## Problem

In a model memory oxide, an oxygen ion hops into a neighbouring vacancy along a curved channel. The ion moves in a plane. Its saddle point is the origin, $x$ points along the channel at the saddle, and $y$ points towards the centre of curvature. With polar coordinates $x=r\sin\varphi$, $y=R-r\cos\varphi$, the energy on the stretch considered is

$$V=V_s-\tfrac12 aR^2\varphi^2+\tfrac12 b(r-R)^2,\qquad a,b,R>0 .$$

The minimum-energy path is the arc $r=R$. The parameters $a$, $b$ and $R$ are unknown.

A climbing image at $\mathbf r=(x,y)$ with energy gradient $\mathbf g$ and unit tangent $\boldsymbol\tau$ follows the flow

$$\frac{d\mathbf r}{ds}=\mathbf F=-\mathbf g+2(\mathbf g\cdot\boldsymbol\tau)\boldsymbol\tau ,$$

where $s$ is a relaxation parameter in Å²/eV. Two neighbouring images are fixed on the path, at arc lengths $\ell_1=$ 0.30 Å behind and $\ell_2=$ 0.90 Å ahead of the saddle. Their chord makes an unknown angle $\theta$ with the $x$ axis. Angles count as positive from $x$ towards $y$.

In run (+) the tangent is the chord direction turned by $+\delta$; in run (−) it is turned by $-\delta$, with $\delta=$ 30°. It stays constant during each run. Close to the saddle, each displacement component follows $e^{-\gamma s}\cos(\omega s+\text{const})$. The readings below were made for this exercise and rounded as data are. Their standard uncertainties are independent; $\delta$, $\ell_1$ and $\ell_2$ are set values without error.

| Reading | Value (eV/Å²) | Uncertainty (eV/Å²) |
|---|---:|---:|
| $\gamma_+$ | 0.70 | 0.03 |
| $\omega_+$ | 5.22 | 0.04 |
| $\gamma_-$ | 4.36 | 0.05 |
| $\omega_-$ | 2.98 | 0.05 |

One further reading, also made for the exercise, is the mean of $V-V_s$ over a circle of radius $\rho=$ 0.10 Å about the saddle: 8 ± 1 meV.

**Tasks.** (a) Derive the condition for convergence. (b) Infer $\theta$ and $R$. (c) Infer $a$ and $b$. (d) Propagate the errors. (e) Test the result against the unused reading and find the permitted turns and steps.

## Solution

### (a) Convergence condition (5 marks)

To first order about the saddle, $\varphi=x/R$ and $r-R=-y$. Hence

$$V=V_s-\tfrac12ax^2+\tfrac12by^2+\dots,\qquad \mathbf g=H\mathbf r+\dots,\qquad H=\begin{pmatrix}-a&0\\0&b\end{pmatrix}.$$

Let the tangent used by the image be $\boldsymbol\tau=(\cos\alpha,\sin\alpha)$. The linearised flow is $d\mathbf r/ds=J\mathbf r$, with

$$J=(2\boldsymbol\tau\boldsymbol\tau^{T}-1)H=
\begin{pmatrix}-a\cos2\alpha&b\sin2\alpha\\-a\sin2\alpha&-b\cos2\alpha\end{pmatrix}.$$

Its determinant and trace are

$$\det J=ab(\cos^2 2\alpha+\sin^2 2\alpha)=ab,\qquad \operatorname{tr}J=-(a+b)\cos2\alpha .$$

The eigenvalues $\lambda$ solve $\lambda^2-(\operatorname{tr}J)\lambda+ab=0$. Since their product is positive, they are either real with a common sign or a complex-conjugate pair. In both cases their real parts are negative exactly when the trace is negative, that is, when $\cos2\alpha>0$.

The vectors $\boldsymbol\tau$ and $-\boldsymbol\tau$ give the same force, so $\alpha$ can be chosen in $(-\pi/2,\pi/2]$. The linearised flow therefore converges to the saddle if and only if

$$|\alpha|<\frac{\pi}{4}.$$

At $|\alpha|=\pi/4$ the eigenvalues are $\pm i\sqrt{ab}$, and the linearised motion runs on closed orbits. Beyond that angle both real parts are positive and the saddle repels the image. For the full surface, the strict inequality ensures convergence from starting points sufficiently close to the saddle.

### (b) Tangent error and channel radius (5 marks)

For a decaying oscillation the eigenvalues are $-\gamma\pm i\omega$. Their sum and product give

$$2\gamma=(a+b)\cos2\alpha,\qquad \gamma^2+\omega^2=ab .$$

The two runs have $\alpha=\theta\pm\delta$. With $S=a+b$,

$$\gamma_\pm=\tfrac12S\cos(2\theta\pm2\delta).$$

Adding and subtracting these equations isolates two components:

$$S\cos2\theta=\frac{\gamma_++\gamma_-}{\cos2\delta}\equiv C,\qquad
S\sin2\theta=\frac{\gamma_--\gamma_+}{\sin2\delta}\equiv Q .$$

The readings give $C=$ 10.1 eV/Å² and $Q=$ 4.23 eV/Å². Because $S$ and $C$ are positive, $2\theta$ can be taken between $-\pi/2$ and $\pi/2$, and

$$\theta=\tfrac12\arctan\frac{Q}{C},\qquad S=\sqrt{C^2+Q^2}.$$

Thus $\theta=$ 11.3° and $S=$ 10.97 eV/Å². A single decay rate would leave the sign of $\alpha$ open, since the cosine is even; the two known turns settle it.

The chord angle also fixes the radius. The neighbours sit at $\varphi_1=-\ell_1/R$ and $\varphi_2=\ell_2/R$. Their chord is

$$R\begin{pmatrix}\sin\varphi_2-\sin\varphi_1\\ \cos\varphi_1-\cos\varphi_2\end{pmatrix}
=2R\sin\frac{\varphi_2-\varphi_1}{2}
\begin{pmatrix}\cos\frac{\varphi_1+\varphi_2}{2}\\ \sin\frac{\varphi_1+\varphi_2}{2}\end{pmatrix}.$$

For an arc shorter than a full circle the prefactor is positive. The chord therefore has the direction of the mean angle:

$$\theta=\frac{\ell_2-\ell_1}{2R},\qquad R=\frac{\ell_2-\ell_1}{2\theta},$$

with $\theta$ in radians. The result is $R=$ 1.52 Å. Equal arc lengths would give $\theta=0$ on this circular path; here the tangent error comes from unequal spacing together with curvature.

### (c) The two curvatures (4 marks)

Run (+) gives the product

$$P=ab=\gamma_+^2+\omega_+^2,$$

which equals 27.7 eV²/Å⁴. The curvatures are the roots of $z^2-Sz+P=0$:

$$z_\pm=\frac{S\pm\sqrt{S^2-4P}}{2}.$$

The roots are 3.96 and 7.01 eV/Å². The decay rates and frequencies stay the same when $a$ and $b$ are exchanged, so they do not assign the roots. The circle reading does. To second order in $\rho$,

$$\langle V-V_s\rangle=\frac{\rho^2}{2\pi}\int_0^{2\pi}\frac{-a\cos^2u+b\sin^2u}{2}\,du=\frac{\rho^2(b-a)}{4}.$$

Integration of the full surface over the circle gives 7.6 meV if $b$ is the larger root and −7.7 meV if $a$ is. The first value agrees with the reading within its uncertainty. The second lies more than ten such uncertainties below it. Hence $a=z_-$ and $b=z_+$.

### (d) Propagation of errors (6 marks)

Small errors are carried to first order. From $\tan2\theta=Q/C$,

$$d\theta=\frac{C\,dQ-Q\,dC}{2S^2}
=\frac{2(\gamma_+\,d\gamma_--\gamma_-\,d\gamma_+)}{S^2\sin4\delta}.$$

Independent errors add in squares:

$$\sigma_\theta=\frac{2}{S^2|\sin4\delta|}\sqrt{\gamma_+^2\sigma_{\gamma_-}^2+\gamma_-^2\sigma_{\gamma_+}^2},\qquad
\sigma_R=R\,\frac{\sigma_\theta}{|\theta|}.$$

For the sum of curvatures, $dS=\cos2\theta\,dC+\sin2\theta\,dQ$. Inserting $C$ and $Q$ gives

$$dS=S_+\,d\gamma_++S_-\,d\gamma_-,\qquad
S_\pm=\frac{2\sin(2\delta\mp2\theta)}{\sin4\delta}.$$

The product changes by $dP=2\gamma_+d\gamma_++2\omega_+d\omega_+$. Differentiating $z^2-Sz+P=0$ at each root yields

$$da=\frac{dP-a\,dS}{b-a},\qquad db=\frac{b\,dS-dP}{b-a}.$$

The reading $\gamma_+$ enters both $S$ and $P$, so its two contributions must be joined before squaring:

$$\sigma_a=\frac{\sqrt{(2\gamma_+-aS_+)^2\sigma_{\gamma_+}^2+a^2S_-^2\sigma_{\gamma_-}^2+4\omega_+^2\sigma_{\omega_+}^2}}{b-a},$$

$$\sigma_b=\frac{\sqrt{(bS_+-2\gamma_+)^2\sigma_{\gamma_+}^2+b^2S_-^2\sigma_{\gamma_-}^2+4\omega_+^2\sigma_{\omega_+}^2}}{b-a}.$$

| Inferred parameter | Value | Standard uncertainty |
|---|---:|---:|
| $\theta$ (degrees) | 11.33 | 0.15 |
| $R$ (Å) | 1.52 | 0.02 |
| $a$ (eV/Å²) | 3.96 | 0.21 |
| $b$ (eV/Å²) | 7.01 | 0.31 |
| $a+b$ (eV/Å²) | 10.97 | 0.12 |

The denominator $b-a$ amplifies errors in the separate curvatures when the two are close. It cancels in $da+db=dS$, and here the sum has a smaller uncertainty than either curvature.

### (e) Test and consequences (5 marks)

The frequency $\omega_-$ has not been used. Run (−) must give the same determinant as run (+), because $ab$ does not depend on the tangent. It gives $\gamma_-^2+\omega_-^2=$ 27.9 eV²/Å⁴. The difference from $P$ has the uncertainty

$$\sigma_{\Delta P}=2\sqrt{\gamma_+^2\sigma_{\gamma_+}^2+\omega_+^2\sigma_{\omega_+}^2+\gamma_-^2\sigma_{\gamma_-}^2+\omega_-^2\sigma_{\omega_-}^2},$$

which is 0.67 eV²/Å⁴. The two products agree within this uncertainty.

If the chord is turned by an angle $\eta$ between $-\pi/2$ and $\pi/2$, convergence of the linearised flow requires $\cos(2\theta+2\eta)>0$. For the inferred $\theta$ this means

$$-\frac{\pi}{4}-\theta<\eta<\frac{\pi}{4}-\theta .$$

The limits are -56.3° and 33.7°, each with the uncertainty $\sigma_\theta$. Run (+) lies 3.7° inside the upper limit, more than ten times $\sigma_\theta$.

The plot below shows the mean decay rate of the two modes, $-\tfrac12\operatorname{tr}J$, against the turn $\eta$, with $\theta=$ 11.33° and $a+b=$ 10.97 eV/Å² held fixed. It is positive only between the two limits, and the reading of run (+) lies close to the upper one. The curve passes through both readings because $\theta$ and $a+b$ were inferred from them.

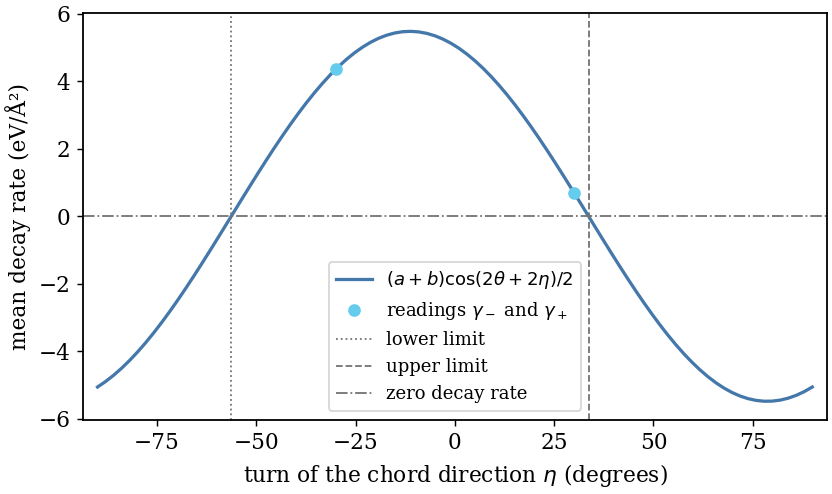

If the flow is replaced by steps $\mathbf r_{n+1}=\mathbf r_n+\epsilon\mathbf F(\mathbf r_n)$ with $\epsilon>0$, each mode is multiplied by $1+\epsilon\lambda$. For the complex pair,

$$|1+\epsilon\lambda|^2=1-2\epsilon\gamma+\epsilon^2(\gamma^2+\omega^2),$$

so the linearised iteration converges if and only if

$$0<\epsilon<\frac{2\gamma}{\gamma^2+\omega^2}.$$

The upper bound is 0.050 Å²/eV for run (+) and 0.31 Å²/eV for run (−). As long as the eigenvalues are complex, the bound equals $(a+b)\cos2\alpha/(ab)$. With $a$ and $b$ fixed, it shrinks to zero as $|\alpha|$ approaches $\pi/4$ from below.